\subsection*{Problem 1: What the beam creates}

\textbf{Lecturer:} A flat laser beam runs parallel to a substrate through a precursor of number density $N$. Its mean power is $P$, its width in the plane is $w$, and its photons have wavelength $\lambda$. The precursor has absorption cross-section $\sigma$, and each absorbed photon yields $\phi$ fragments of the kind we follow. How many fragments $S$ appear per unit area of the sheet and unit time?

\textbf{Student:} Don't I need the thickness of the beam? A thinner beam is more intense.

\textbf{Lecturer:} Let the algebra decide. Let $z$ be the height above the substrate and $I(z)$ the mean irradiance, uniform across $w$. The photon energy is $E_\gamma = 2\pi\hbar c/\lambda$. With absorption linear in irradiance, the creation rate per volume is $\phi\sigma N I(z)/E_\gamma$.

\textbf{Student:} Then I integrate over height. The integral of $I$ over $z$ is the power per width, $P/w$, so
\begin{equation}
S=\int \frac{\phi\sigma N I(z)}{E_\gamma}\,dz=\frac{\phi\,\sigma N P}{E_\gamma\, w}.
\end{equation}
The thickness has gone. A thinner beam is more intense, but it fills less gas in the same proportion.

\textbf{Lecturer:} Yes. Here $P$ is the power at the place considered, and $N$ is held fixed by the gas supply.

\subsection*{Problem 2: What the surface removes}

\textbf{Lecturer:} A fragment that strikes the surface is lost there with probability $s$; otherwise it returns to the gas. Define the surface loss velocity $k_w$ by $F=k_w n(0)$, where $F$ is the net flux into the surface and $n(0)$ the fragment density beside it. Find $k_w$ in terms of $s$ and the mean speed $\bar v$.

\textbf{Student:} The one-way flux in a gas is $n\bar v/4$. So $k_w=s\bar v/4$, and we can move on.

\textbf{Lecturer:} That one-way flux belongs to an isotropic gas. Ours has a net drift towards the surface. Let $\mu$ be the cosine of the angle between a fragment's velocity and the direction into the surface. Take the simplest anisotropic distribution, the same for every speed:
\begin{equation}
f(\mu)=\frac{n}{2}\,(1+3a\mu),\qquad -1\le\mu\le 1 .
\end{equation}

\textbf{Student:} The net flux is
\begin{equation}
F=\bar v\int_{-1}^{1}\mu f\,d\mu=n\bar v a,
\end{equation}
and the flux striking the surface is
\begin{equation}
\bar v\int_0^1\mu f\,d\mu=\frac{n\bar v}{4}+\frac{n\bar v a}{2}=\frac{n\bar v}{4}+\frac F2 .
\end{equation}
So half of the net flux is added to my isotropic value.

\textbf{Lecturer:} Now impose the loss probability.

\textbf{Student:} The net flux is $s$ times the striking flux:
\begin{equation}
F=s\left(\frac{n\bar v}{4}+\frac F2\right)
\quad\Longrightarrow\quad
k_w=\frac{F}{n}=\frac{s\,\bar v}{2(2-s)} .
\end{equation}
Can I use that for $s=1$?

\textbf{Lecturer:} Check that $f$ stays non-negative. That needs $a\le 1/3$. Since $a=k_w/\bar v$, the condition is $3s\le 4-2s$, or $s\le 4/5$. Within this distribution, $s=1$ is excluded. For Maxwellian speeds at temperature $T$ and fragment mass $m$, we also have $\bar v=\sqrt{8k_BT/(\pi m)}$.

\subsection*{Problem 3: A sheet with no surface}

\textbf{Lecturer:} Remove the substrate for a moment. Fragments diffuse with constant coefficient $D$ and vanish in the gas at rate $kn$ per volume. A thin sheet at $z=h$ creates $S$ per area and time, uniformly in the plane. Find the steady density in unbounded gas.

\textbf{Student:} I object twice. An excimer laser is pulsed, so nothing is steady. And the gas in a reactor flows.

\textbf{Lecturer:} Take the pulses first. The time-dependent balance is linear in $n$:
\begin{equation}
\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial z^2}-kn+S(t)\,\delta(z-h).
\end{equation}
Suppose the density has settled into a pattern that repeats with every pulse. What happens when you average over one period?

\textbf{Student:} The left side averages to zero, because $n$ returns to its starting value. So the averaged density obeys the steady equation with the averaged source. The condition $F=k_wn(0)$ is linear too, so it survives the averaging.

\textbf{Lecturer:} From here on, $n$, $S$ and $F$ are those averages. As for the flow, let it run parallel to the substrate with speed $u$ along $x$. It contributes $u\,\partial n/\partial x$, which vanishes because our density does not vary in the plane.

\textbf{Student:} Then, away from the sheet, $Dn''=kn$. With $L=\sqrt{D/k}$ the solutions are $e^{\pm z/L}$, and I keep the one that decays on each side:
\begin{equation}
n_0(z)=A\,e^{-|z-h|/L}.
\end{equation}
To get $A$, I integrate the balance across the sheet. The loss term drops out over a vanishing interval, leaving
\begin{equation}
D\,n'(h^-)-D\,n'(h^+)=S .
\end{equation}
The two slopes are $A/L$ and $-A/L$, so $2DA/L=S$ and
\begin{equation}
n_0(z)=\frac{SL}{2D}\,e^{-|z-h|/L}.
\end{equation}

\textbf{Lecturer:} Check it against the total loss in the gas.

\textbf{Student:} The integral of $n_0$ is $2AL=SL^2/D=S/k$. Multiplied by $k$, it gives $S$. Every fragment is accounted for.

\subsection*{Problem 4: Put the substrate back}

\textbf{Lecturer:} The substrate now occupies $z=0$, and the gas above it has no upper boundary. Find the flux $F$ delivered to the substrate.

\textbf{Student:} Can't I evaluate $n_0$ at $z=0$ and multiply by $k_w$?

\textbf{Lecturer:} Does $n_0$ satisfy the condition at the surface? The flux towards the substrate is $+Dn'(0)$, since $z$ points away from it. You need $Dn'(0)=k_wn(0)$.

\textbf{Student:} For $n_0$ the ratio $Dn_0'(0)/n_0(0)$ is $D/L$, whatever $k_w$ is. So in general it fails. I have to add a solution without a source that decays upwards, which is a multiple of $e^{-z/L}$:
\begin{equation}
n(z)=\frac{SL}{2D}\left[e^{-|z-h|/L}+R\,e^{-(z+h)/L}\right].
\end{equation}

\textbf{Lecturer:} That looks like an image sheet at $z=-h$ with strength $RS$. Find $R$.

\textbf{Student:} At $z=0$ both exponentials equal $e^{-h/L}$. The first has slope $+1/L$ and the second $-1/L$. The condition becomes
\begin{equation}
\frac DL(1-R)=k_w(1+R)
\quad\Longrightarrow\quad
R=\frac{1-\beta}{1+\beta},\qquad \beta=\frac{k_wL}{D}.
\end{equation}
Then $1+R=2/(1+\beta)$, and
\begin{equation}
F=k_wn(0)=k_w\,\frac{SL}{2D}\,\frac{2}{1+\beta}\,e^{-h/L}
=S\,\frac{\beta}{1+\beta}\,e^{-h/L}.
\end{equation}
Dividing through by $\beta$ gives
\begin{equation}
F=\frac{S\,e^{-h/L}}{1+\dfrac{D}{Lk_w}} .
\end{equation}

\textbf{Lecturer:} That is the delivery law. The exponential carries the height, and the denominator compares the diffusion velocity $D/L$ with the surface loss velocity.

\subsection*{Problem 5: The missing half}

\textbf{Student:} I don't trust it. Let $k_w$ grow without bound, and $F$ becomes $Se^{-h/L}$. Put the beam close to the substrate and nearly everything arrives. But a fragment starts upwards as readily as downwards. Where is the factor of one half?

\textbf{Lecturer:} Make that the problem. Find the net fluxes leaving the sheet upwards and downwards, and check the budget of fragments.

\textbf{Student:} From the slopes of $n$ on the two sides of the sheet,
\begin{equation}
J_\uparrow=\frac S2\left(1+R\,e^{-2h/L}\right),\qquad
J_\downarrow=\frac S2\left(1-R\,e^{-2h/L}\right).
\end{equation}
They add up to $S$. They are equal halves if $R=0$, but for a strongly absorbing surface $R$ tends to $-1$, and the downward share exceeds one half.

\textbf{Lecturer:} Why should it?

\textbf{Student:} Because these are net fluxes. A fragment that starts upwards can turn round, cross the sheet again and reach the substrate. The surface removes fragments that would otherwise wander back up.

\textbf{Lecturer:} Now the budget. Integrate the steady balance over all heights.

\textbf{Student:} The diffusion term integrates to $-Dn'(0)=-F$, since the slope vanishes far above. So
\begin{equation}
k\int_0^\infty n\,dz=S-F .
\end{equation}
What does not reach the substrate is lost in the gas. And if I let $k\to0$ at fixed $D$, $h$ and $k_w$, then $L\to\infty$ and $F\to S$. Everything arrives, even with a small $k_w$?

\textbf{Lecturer:} In that limit the surface is the one remaining sink, so the steady flux into it must equal the supply. A small $k_w$ is compensated by a larger $n(0)=F/k_w$.

\subsection*{Problem 6: How thin is thin?}

\textbf{Student:} A real beam has a thickness $t$. You replaced it by a delta function.

\textbf{Lecturer:} Then correct for it. Spread $S$ evenly between $h-t/2$ and $h+t/2$, with $t\le 2h$ so that the beam clears the substrate.

\textbf{Student:} The equations are linear, so I add up thin sheets of strength $S\,dz/t$. The denominator is common to them all:
\begin{equation}
F_t=\frac{S}{1+D/(Lk_w)}\,\frac1t\int_{h-t/2}^{h+t/2}e^{-z/L}\,dz
=F\,\frac{\sinh\xi}{\xi},\qquad \xi=\frac{t}{2L}.
\end{equation}
Since $\sinh\xi>\xi$ for $\xi>0$, a thick beam delivers more than a thin one at the same mean height. The lower half gains more than the upper half loses.

\textbf{Lecturer:} So ``thin'' means that $t/(2L)$ is small, not that $t/h$ is small.

\subsection*{Problem 7: ArF photolysis of disilane}

\textbf{Lecturer:} Now a model reactor. An ArF laser at 193 nm sends pulses of 20 mJ at 50 per second through disilane diluted in a carrier gas. The beam is 10 cm wide and 2 mm thick, and its centre lies 5 mm above the substrate. The gas is at 500 K throughout, with a disilane partial pressure of 5 Pa.

No measured constants are used, so these parameters are assumed:

\begin{center}
\begin{tabular}{lll}
Assumed quantity & Value & Unit\\ \hline
cross-section $\sigma$ & 3 × 10⁻¹⁸ & cm$^2$\\
fragments per absorbed photon $\phi$ & 1 & --\\
diffusion coefficient $D$ & 80 & cm$^2$/s\\
rate constant with disilane $k_2$ & 2 × 10⁻¹³ & cm$^3$/s\\
fragment mass $m$ & 60 & amu\\
surface loss probability $s$ & 0.05 & --
\end{tabular}
\end{center}

We follow one kind of silicon-bearing fragment, and its gas-phase loss is reaction with disilane, so $k=k_2N$. Find the flux to the substrate.

\textbf{Student:} The ideal-gas law gives $N=p/(k_BT)$, which is 7.24 × 10¹⁴ cm$^{-3}$. Then $k$ is 145 s$^{-1}$, and $L=\sqrt{D/k}$ is 7.43 mm.

For the surface, $\bar v$ is 420 m/s, and Problem 2 gives $k_w$ as 5.39 m/s. The ratio $D/(Lk_w)$ is 0.200.

\textbf{Lecturer:} And the source?

\textbf{Student:} The mean power is 1 W, so $S$ is 2.11 × 10¹⁴ cm$^{-2}$\,s$^{-1}$. The height factor $e^{-h/L}$ is 0.510 and the surface factor is 0.833. Their product, the delivered fraction, is 0.425. So $F$ is 8.98 × 10¹³ fragments per cm$^2$ and second.

But I have assumed a thin sheet, an undepleted gas and a uniform beam.

\textbf{Lecturer:} Put a number on each.

\textbf{Student:} The thickness factor $\sinh\xi/\xi$ is 1.0030. In one pulse the expected number of absorptions per disilane molecule in the beam is $\sigma E_p/(E_\gamma wt)$, with $E_p$ the pulse energy. That is 0.0291. Along a substrate 5 cm long, the beam loses a fraction $1-e^{-\sigma N\ell}$ of its power, with $\ell$ the substrate length. That is 0.0108.

\textbf{Lecturer:} We take $P$ at the leading edge and treat $S$ as uniform in the plane. The flux is the model's answer under those premises.

\subsection*{Problem 8: More disilane, more film precursor?}

\textbf{Student:} Then I would raise the disilane pressure. $S$ is proportional to $N$, so I get more fragments.

\textbf{Lecturer:} You also raise $k$. Keep $P$, $T$, $h$, $D$ and $k_w$ fixed, and find the disilane pressure that maximises $F$.

\textbf{Student:} Let $x=h/L$. Since $k=k_2N$, we have $N=Dx^2/(k_2h^2)$, so $S\propto x^2$. With $b=D/(hk_w)$,
\begin{equation}
F\propto\frac{x^2e^{-x}}{1+bx}.
\end{equation}
Setting the derivative of the logarithm to zero gives
\begin{equation}
\frac2x-1-\frac{b}{1+bx}=0
\quad\Longrightarrow\quad
bx^2+(1-b)x-2=0 .
\end{equation}
The product of the roots is $-2/b$, so exactly one is positive:
\begin{equation}
x_*=\frac{b-1+\sqrt{1+6b+b^2}}{2b}.
\end{equation}

\textbf{Lecturer:} Is it a maximum?

\textbf{Student:} $F$ is positive for $x>0$ and vanishes both at $x=0$ and as $x\to\infty$. A single stationary point in between must be the maximum.

Here $b$ is 0.297 and $x_*$ is 1.67, against the present $x$ of 0.673. Pressure scales as $x^2$, so the best disilane pressure is 30.8 Pa. The flux at the leading edge rises by a factor of 1.82, to 1.64 × 10¹⁴ cm$^{-2}$\,s$^{-1}$.

\textbf{Lecturer:} And the delivered fraction?

\textbf{Student:} It falls from 0.425 to 0.126. I make more fragments and waste a larger share of them. The beam also loses a fraction 0.0646 of its power along the substrate, more than before.

\textbf{Lecturer:} So pressure buys flux up to $x_*$ and costs it beyond. At fixed pressure, lowering the beam raises $F$ by the factor $e^{\Delta h/L}$ for a descent $\Delta h$, with $S$ unchanged.

A single maximum appears in each curve of the leading-edge flux $F$ against disilane pressure, and it is lower and lies at a smaller pressure when the beam is higher. The beam heights are 3, 5 and 8 mm, with $P$, $T$, $D$, $k_w$ and the other parameters held at the values of the model reactor. The vertical line marks the best pressure for the present height, 30.8 Pa.

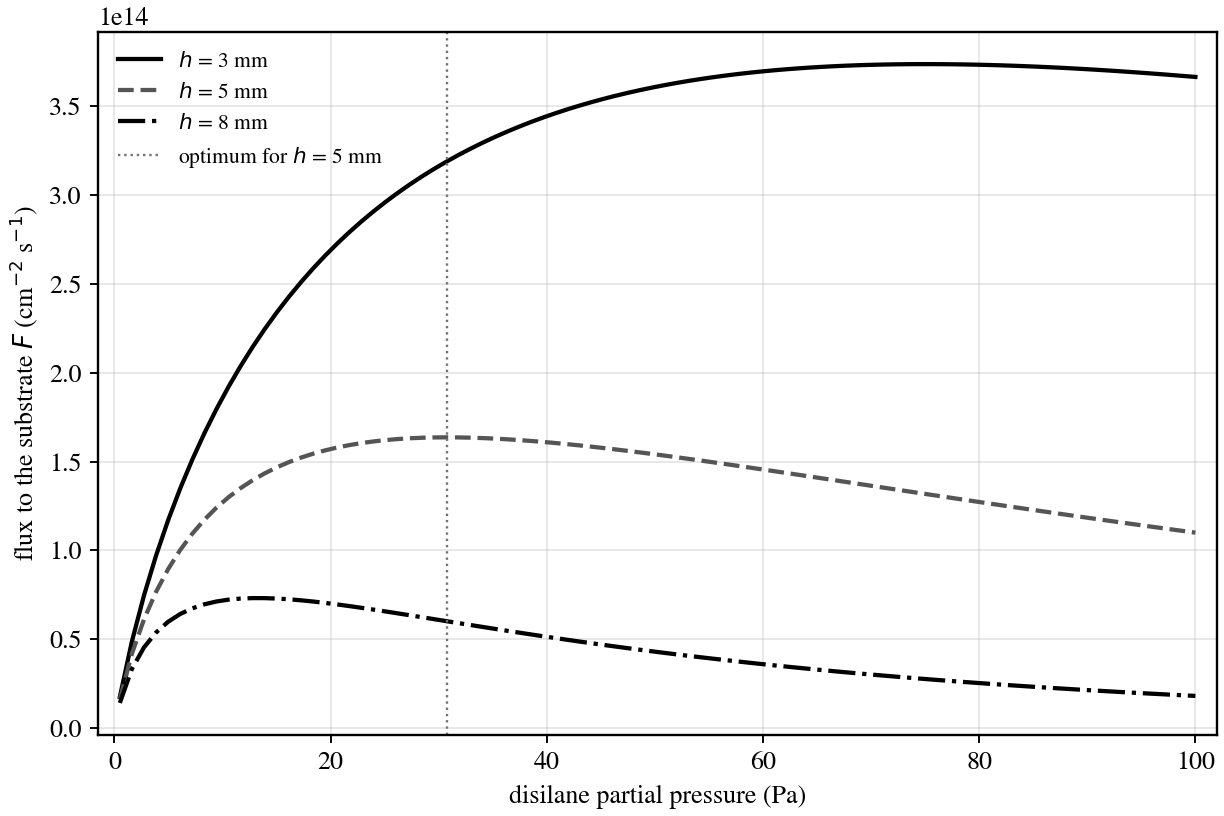

